Appendix: Gel point and residual soluble fraction of a crosslink-frozen resist

1. Premises, conventions and result

In double patterning with a frozen first layer, the first resist pattern is crosslinked before the second resist is coated over it. The model treated here takes the coating solvent to remove every finite molecule of the first resist and to leave the infinite network, the gel. The soluble fraction s is the fraction of all monomer units that belong to finite molecules. Freezing begins at the gel point, where s first falls below 1.

The following conventions hold throughout.

- A crosslink joins two monomer units, and both count as crosslinked. A unit takes part in at most one crosslink. The fraction of crosslinked units is q, with 0 < q < 1, so there are q/2 crosslinks per unit.
- The primary chains are the linear chains present before the cure. They have the most probable length distribution: the number fraction of chains with n units is (1 − p)pⁿ⁻¹, with n = 1, 2, 3, … and 0 < p < 1.
- There is no chain scission, crosslinking is random, and finite molecules contain no loops. The resist is taken as infinitely large.

The number-average length is 1/(1 − p). Per monomer unit of the resist there are therefore

cₙ = (1 − p)² pⁿ⁻¹   (1)

chains of length n. A randomly chosen unit lies in a chain of length n with probability n cₙ, and the weight-average length is

X = Σ n² cₙ = (1 + p)/(1 − p), so that X − 1 = 2p/(1 − p).   (2)

A chain of weight-average length carries g = qX crosslinked units on average. It is useful to define also

h = q(X − 1) = g − q.   (3)

The result for any chain length is as follows. For h ≤ 1 the whole resist is soluble, s = 1. For h > 1,

r² + r = 2/h,  s = r²[1 − q(1 − r²)],   (4)

where r is the positive root of the first equation,

r = [√(1 + 8/h) − 1]/2.   (5)

In the long-chain limit, X → ∞ and q → 0 at fixed g, equation (3) gives h → g and the bracket in (4) tends to 1. Then s = r², and

s + √s = 2/g for g ≥ 1,  s = 1 for g ≤ 1.   (6)

In this limit freezing begins at one crosslinked unit per weight-average chain, which is half a crosslink per weight-average chain. At finite length the gel point h = 1 lies at g = 1 + q.

2. First derivation: survival of a branching process

The first method follows connections outward from one unit and asks whether they end.

Step 1: the surroundings of a unit. Choose a unit at random. By (1), the probability that its chain has length n and that it occupies one particular position in the chain is cₙ. If i units lie to its left and j to its right, then n = i + j + 1, and this probability is

(1 − p)² pⁱ⁺ʲ = [(1 − p)pⁱ] · [(1 − p)pʲ].

The two arms of the chain thus have independent lengths, each with a geometric distribution.

Step 2: crossing a crosslink. Every unit is crosslinked with probability q, independently of the others and of its place in a chain. The partner at the other end of a crosslink is therefore a random unit as far as its chain is concerned, and its two arms obey the same law as in step 1.

Let v be the probability that a chain entered through a crosslink leads to a finite number of units, when the entry crosslink itself is not followed backward. Any other unit on that chain fails to open a path to infinity in two cases: it is not crosslinked, with probability 1 − q, or it is crosslinked and its partner's chain leads to a finite structure, with probability qv. The sum is

φ = 1 − q + qv.   (7)

Step 3: the closed equation. An arm of i units leads to no infinite path with probability φⁱ. Averaging over its length gives

r = Σ (1 − p) pⁱ φⁱ = (1 − p)/(1 − pφ), summed over i = 0, 1, 2, …   (8)

The entered chain has two independent arms, hence v = r². With (7), the denominator of (8) becomes

1 − pφ = 1 − p + pq(1 − r²).

Multiplying (8) by this denominator and collecting terms gives

pq r(1 − r²) = (1 − p)(1 − r),

or, after factoring,

(1 − r)[pq r(1 + r) − (1 − p)] = 0.   (9)

One root is r = 1. The other factor gives r(1 + r) = (1 − p)/(pq), which by (2) and (3) equals 2/h.

Step 4: choice of the root. The entered chains form a Galton–Watson branching process. The children of a chain are the chains reached through its other crosslinked units. The mean number of other units on an entered chain is X − 1, so the mean number of children is q(X − 1) = h.

The extinction theorem for such processes applies because different branches are independent and a chain has no children with positive probability. It states that extinction is certain for h ≤ 1. For h > 1 the extinction probability v is the root of the closed equation that lies below 1. Hence r = 1 up to h = 1, and beyond it r is the positive root (5), which is below 1 because 2/h < 2.

Step 5: the soluble fraction. A randomly chosen unit belongs to a finite molecule if neither arm opens an infinite path and its own possible crosslink does not open one either. These three conditions are independent, so

s = φ r² = r²[1 − q(1 − r²)].

This is (4), and its long-chain limit is (6).

3. Second derivation: kinetics of joining molecules

The second method follows the whole population of molecules during the cure. It uses a rate equation and solves it by characteristics.

Step 1: the rate equation. Let c(f, N, t) be the number of finite molecules with N units, f of them still uncrosslinked, divided by the total number of units in the resist. Any two uncrosslinked units in different finite molecules react at the same rate. The time scale t is chosen so that molecules with f and f′ uncrosslinked units join at the rate f f′ c c′. A change of cure temperature during the process rescales t if it changes all these rates by one common factor.

A joined molecule has N + N′ units and f + f′ − 2 uncrosslinked ones. Define the generating function

C(y, z, t) = Σ c(f, N, t) yᶠ zᴺ,

summed over finite molecules. Subscripts y, z and t on functions denote partial derivatives. The gain by joining is ½ C_y², where the factor ½ prevents counting each pair twice.

For the loss, let F(t) be the number of uncrosslinked units per unit of the resist, gel included. A molecule with f such units disappears at the rate fF, because it can join another finite molecule or the gel. Therefore

C_t = ½ C_y² − F y C_y.   (10)

Each uncrosslinked unit reacts at the rate F, so dF/dt = −F² with F(0) = 1. The solution is

F = 1/(1 + t) = 1 − q,  q = t/(1 + t).   (11)

Step 2: characteristics. Let B = C_y and U = C_z, both taken at z = 1. Differentiating (10) with respect to y and to z gives

B_t = (B − F y)B_y − F B,
U_t = (B − F y)U_y.

Along a path y(t) with dy/dt = F y − B, these equations reduce to dB/dt = −F B and dU/dt = 0. Let the path start at y(0) = η. At the start every unit is uncrosslinked, f = N = n, so (1) gives

B₀(η) = Σ n cₙ ηⁿ⁻¹ = (1 − p)²/(1 − pη)²,  U₀(η) = η B₀(η).   (12)

It follows that B = B₀/(1 + t) and U = U₀ along the path. The path equation becomes dy/dt = (y − B₀)/(1 + t), with the solution

y = B₀ + (η − B₀)(1 + t).   (13)

Dividing by 1 + t and using (11) yields

η = (1 − q)y + q B₀(η).   (14)

Step 3: the relevant start. For 0 ≤ y < 1, consider k(η) = η − q B₀(η) − (1 − q)y on the interval from 0 to 1. Since B₀ is strictly convex, k is strictly concave. It is negative at η = 0 and equals (1 − q)(1 − y) > 0 at η = 1. It therefore has exactly one zero in the interval. The path (13) is linear in t, so it remains between 0 and 1 when both its ends do. The solution is thus unique for every y < 1.

The number of units in finite molecules is Σ N c, which is the limit of U as y → 1 from below. In this limit η tends to the smallest root of

1 − η = q[1 − B₀(η)].   (15)

At y = 1, k vanishes at η = 1 with slope 1 − q B₀′(1) = 1 − q(X − 1) = 1 − h. For h ≤ 1, concavity makes k negative for all η < 1, so η = 1 and s = 1. For h > 1 the slope is negative, and a second root appears below 1. The gel point is h = 1.

Step 4: the soluble fraction. Put ρ = (1 − p)/(1 − pη), so that B₀ = ρ². Solving this definition for η gives

1 − η = (1 − p)(1 − ρ)/(pρ).

Equation (15) then reads

(1 − p)(1 − ρ)/(pρ) = q(1 − ρ)(1 + ρ).

Beyond the gel point ρ < 1, and division by 1 − ρ gives

ρ² + ρ = (1 − p)/(pq) = 2/h.

Finally, U = U₀ = ηρ² with η = 1 − q(1 − ρ²), hence

s = ρ²[1 − q(1 − ρ²)].

This is (4) with ρ = r. The long-chain limit again gives (6).

4. A thermally cured model resist

Take a model resist in which the cure has crosslinked 3 percent of the monomer units. By h = 1, freezing then requires a weight-average length above 1 + 1/q = 34.3 units. The long-chain form g = 1 gives 1/q = 33.3 units.

For three assumed weight-average lengths, equations (4) and (6) give the following soluble fractions.

X = 50: g = 1.50, s = 0.584 from (4), s = 0.575 from (6)
X = 100: g = 3, s = 0.207 from (4), s = 0.209 from (6)
X = 200: g = 6, s = 0.0682 from (4), s = 0.0696 from (6)

Two effects of finite length compete. Since h is smaller than g, r² is larger than its long-chain value, which raises s. The bracket in (4) is below 1, which lowers s. The first effect prevails at the shortest of the three lengths, the second at the other two.

The crosslinked fraction q is varied in the plot of the soluble fraction s from (4), with X held fixed at 50, 100 and 200 units; the vertical line marks the model resist at q = 3 percent. Each curve stays at s = 1 up to its gel point h = 1 and then falls, and the longer the chains, the smaller the q at which freezing begins.

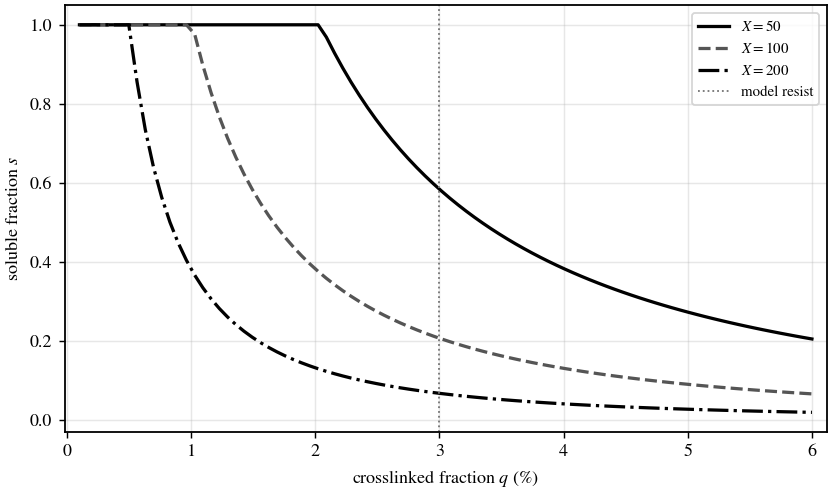

The result can also be inverted to find the chain length for a required soluble fraction. With v = r², the second equation of (4) is quadratic in v:

q v² + (1 − q)v − s = 0,
v = {√[(1 − q)² + 4qs] − (1 − q)}/(2q).

The first equation of (4) then gives

X = 1 + 2/[q(v + √v)].

For a target of s = 10 percent at the same q, this is X = 158 units. The long-chain relation X = 2/[q(s + √s)] gives 160 units.

Near the onset, differentiating (6) gives (1 + 1/(2√s)) ds = −(2/g²) dg. At s = 1 and g = 1 this becomes ds/dg = −4/3 on the gel side. In the long-chain limit the gel fraction therefore starts as 1 − s ≈ (4/3)(g − 1), to first order in g − 1.

5. What each route assumes

Both routes assume the most probable distribution of primary chains, no scission, at most one crosslink per unit, an infinitely large resist and no loops in finite molecules. Both identify the soluble part with the finite molecules. Equation (6) further requires the limit of long chains and a small crosslinked fraction at fixed g.

The branching route assumes a statistical state after the cure. Units are crosslinked independently with probability q, the partner of a crosslinked unit is random, and branches leaving one chain are independent. It needs no rate law and no history of the cure. Its choice of root rests on the extinction theorem.

The kinetic route assumes a history. All pairs of uncrosslinked units in different finite molecules react at one common rate, and uncrosslinked units in the gel react at that same rate with one another and with those in finite molecules. Reactions between units already in the gel close loops there, while finite molecules remain free of loops. The independence of branches is not put in as a premise. The choice of root follows from the concavity of k and from the limit y → 1.